Optimal run-to-run gain for a drifting overlay offset

Conventions for all notes. One overlay component, say the x translation, is followed from lot to lot.
x[k] is the offset that lot k would show with no correction, and u[k] is the correction subtracted from it.
The true residual is x[k] − u[k]. The targets report z[k] = x[k] − u[k] + v[k].
Adding the applied correction back gives the observation y[k] = z[k] + u[k] = x[k] + v[k].
The offset drifts as x[k+1] = x[k] + w[k].
The steps w have mean zero and variance Q > 0; the errors v have mean zero and variance V > 0. All w and v are mutually uncorrelated, and uncorrelated with the starting error, whose mean square is finite.
The estimate m[k] for lot k uses the lots before k. It is updated by m[k+1] = m[k] + g (y[k] − m[k]), with gain g. The letter L is kept for the best constant gain.

NOTE 1. Beside the words "the variances add"

Problem. Let e[k] = x[k] − m[k]. Find how its mean square P[k] passes from one lot to the next, and show why no cross terms appear.

Solution. Subtract the update from the drift equation and insert y[k] − m[k] = e[k] + v[k]:

e[k+1] = (1 − g) e[k] − g v[k] + w[k].

Followed back to the start, e[k] contains the starting error and the v and w with indexes up to k − 1. It contains neither v[k] nor w[k]. The three terms on the right are therefore uncorrelated, and since v and w have mean zero, the mean of every cross product is zero:

P[k+1] = (1 − g)² P[k] + g² V + Q.

The gain enters twice. Between 0 and 1, a larger g removes more of the old error and admits more target noise.

NOTE 2. Beside the words "in the steady state"

Problem. For which constant gains does P[k] settle, and at what value?

Solution. If |1 − g| ≥ 1, the recursion gives P[k+1] ≥ P[k] + Q, so P grows without bound. If 0 < g < 2, the factor (1 − g)² is below 1 and the memory of the start dies out geometrically. What remains is the sum of a geometric series with first term g²V + Q and ratio (1 − g)². Because 1 − (1 − g)² = g(2 − g),

P(g) = (g² V + Q) / [g (2 − g)], 0 < g < 2.

The case g = 0 is excluded for a plain reason: a correction that is never updated lets the random walk accumulate.

NOTE 3. Beside the words "minimising gives the gain"

Problem. Minimise P(g), and show that the stationary point is the lowest point of the whole interval 0 < g < 2.

Solution. The quotient rule gives the numerator

2gV · g(2 − g) − (g²V + Q)(2 − 2g) = 2 [g²V − (1 − g)Q],

because the terms in g³ cancel. Hence

dP/dg = 2 [g²V − (1 − g)Q] / [g²(2 − g)²].

The square bracket rises steadily for g > 0. It tends to −Q as g → 0 and equals V at g = 1. It thus changes sign once, between 0 and 1, from negative to positive. P falls up to that point and rises beyond it, so the point is the minimum. With s = Q/V it obeys

L² / (1 − L) = s, or L² + sL − s = 0.

The two roots have product −s, so one is negative and drops out. The other is

L = [−s + √(s² + 4s)] / 2.

Multiplying and dividing by s + √(s² + 4s) gives the equivalent form L = 2 / [1 + √(1 + 4/s)], which avoids subtracting nearly equal numbers when s is large. It also shows that L rises with s and tends to 1 as s → ∞. For s → 0 the ratio L/√s tends to 1.

NOTE 4. Beside the words "minimum variance"

Problem. Which variance is meant? Compare the true residual of the next lot, the error of the estimate for the lot just measured, the reported residual z, and the true residual when results arrive d lots late.

Solution. Without delay u[k] = m[k], and the true residual is e[k], with mean square P(g).

The error for the lot just measured is x[k] − m[k+1] = e[k+1] − w[k]. Since e[k+1] contains w[k] with coefficient 1, removing it leaves P(g) − Q.

The reported residual is z[k] = e[k] + v[k], with mean square P(g) + V.

With a delay, lot k + d receives u[k+d] = m[k]. Its true residual is e[k] + w[k] + … + w[k+d−1], with mean square P(g) + dQ.

These four quantities differ by constants that do not contain g, so the same L minimises all of them. The delayed case relies on y[k] = z[k] + u[k] being formed with the correction that lot k received.

For the values at the minimum, put Q = L²V/(1 − L) into P(g). The numerator becomes L²V(2 − L)/(1 − L), and

P(L) = LV/(1 − L), P(L) − Q = LV, P(L) + V = V/(1 − L).

Eliminating L gives P² − QP − QV = 0, so P(L) = [Q + √(Q² + 4QV)] / 2. The least residual variance grows with the target noise V.

NOTE 5. Beside the words "a constant gain suffices"

Problem. Let the gain change from lot to lot. Can this lower the long-run variance?

Solution. For a given P[k], complete the square in the recursion of Note 1:

(1 − g)² P[k] + g² V = P[k]V/(P[k] + V) + (P[k] + V) [g − P[k]/(P[k] + V)]².

The best gain for this lot is g[k] = P[k]/(P[k] + V), and it leaves

P[k+1] = P[k]V/(P[k] + V) + Q.

The right side increases with P[k]. A smaller error now therefore permits a smaller error later, and by induction choosing the best gain at each lot gives the lowest P at every later lot.

The value P* = LV/(1 − L) reproduces itself: the first term becomes LV, and LV + Q = LV/(1 − L). Subtracting this fixed point from the recursion gives

P[k+1] − P* = (P[k] − P*) · V² / [(P[k] + V)(P* + V)].

Here V/(P* + V) = 1 − L and V/(P[k] + V) ≤ 1. The distance to P* shrinks at each lot by at least the factor 1 − L. The best variable gain thus ends at P*/(P* + V) = L. It can help during start-up, but its long-run variance equals that of the constant gain L.

NOTE 6. Beside the words "tune until the residuals look random"

Problem. With no delay and a constant gain g, find the steady covariance C(g) of successive reported residuals. What does its sign say about the gain?

Solution. Write z[k+1] = (1 − g) e[k] − g v[k] + w[k] + v[k+1] and multiply by z[k] = e[k] + v[k]. Two products survive the averaging:

C(g) = (1 − g) P(g) − gV = [(1 − g)Q − g²V] / [g (2 − g)].

The numerator is the bracket of Note 3 with opposite sign. So C > 0 means g < L, C < 0 means g > L, and C = 0 means g = L. The test needs neither Q nor V. Dividing by P(g) + V gives the lag-one correlation.

NOTE 7. Beside the words "insert the noise of the targets"

Problem. A KrF implant layer is measured on 16 targets per lot, and their mean is the lot's single observation. In a model of this layer each target has an independent error of assumed standard deviation 12 nm. An error common to all targets of a lot, independent from lot to lot, has an assumed standard deviation of 4 nm. The offset drifts by an assumed rms step of 2 nm per lot. There is no delay.
(a) Find the gain and the rms true residual.
(b) Compare with the gains 0.1 and 1.
(c) The present correction is 14 nm and the targets report a residual of +9 nm. Find the next correction.
(d) What changes with 64 targets?
(e) What does a constant target bias b do?

Solution. (a) Averaging n targets divides the independent variance by n and leaves the common part untouched:

V = σ_common² + σ_target²/n = 25 nm².

With Q = 4 nm² the ratio is s = 0.160, and

L = [−s + √(s² + 4s)] / 2 = 0.328.

The rms true residual is √[LV/(1 − L)] = 3.49 nm. The reported residual has the larger rms value √[V/(1 − L)] = 6.10 nm, since it includes the target noise.

(b) Notes 2 and 6 give:

Gain 0.1: rms true residual 4.73 nm, lag-one correlation 0.372
Gain 0.328: rms true residual 3.49 nm, lag-one correlation 0
Gain 1: rms true residual 5.39 nm, lag-one correlation −0.463

The low gain follows the drift too slowly, and its correlation is positive. Gain 1 copies the whole target error into the next lot, and its correlation is negative.

The rms true residual has its minimum at g = L = 0.328, where the falling contribution of the drift and the rising contribution of the target noise balance in their effect on P(g). The curves show √P(g) and these two contributions, whose squares add, against the constant gain g for V = 25 nm² and Q = 4 nm², without delay.

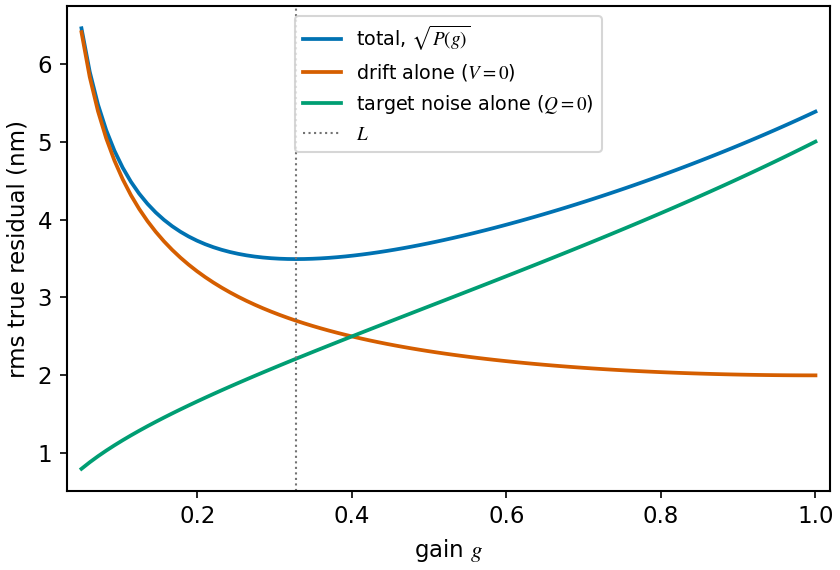

(c) Without delay y[k] − m[k] = z[k], so the update reads u[k+1] = u[k] + L z[k]. The next correction is 17.0 nm. A positive reported residual raises the correction, because corrections are subtracted.

(d) V falls to 18.2 nm², the best gain rises to 0.371, and the rms true residual falls to 3.28 nm. As n → ∞, V tends to σ_common², and the last formula of Note 4 gives the limit 3.20 nm. More targets cannot take this model below it, because averaging within a lot does not reduce the common error or the drift.

(e) Replace v[k] by b + v[k]. The mean μ of e then obeys μ[k+1] = (1 − g) μ[k] − g b, which tends to −b for every gain with 0 < g < 2. The fluctuations about this mean keep the variance P(g). The mean square residual becomes P(g) + b², and its minimum stays at g = L. The gain balances drift against random target noise; a constant bias passes into the correction in full.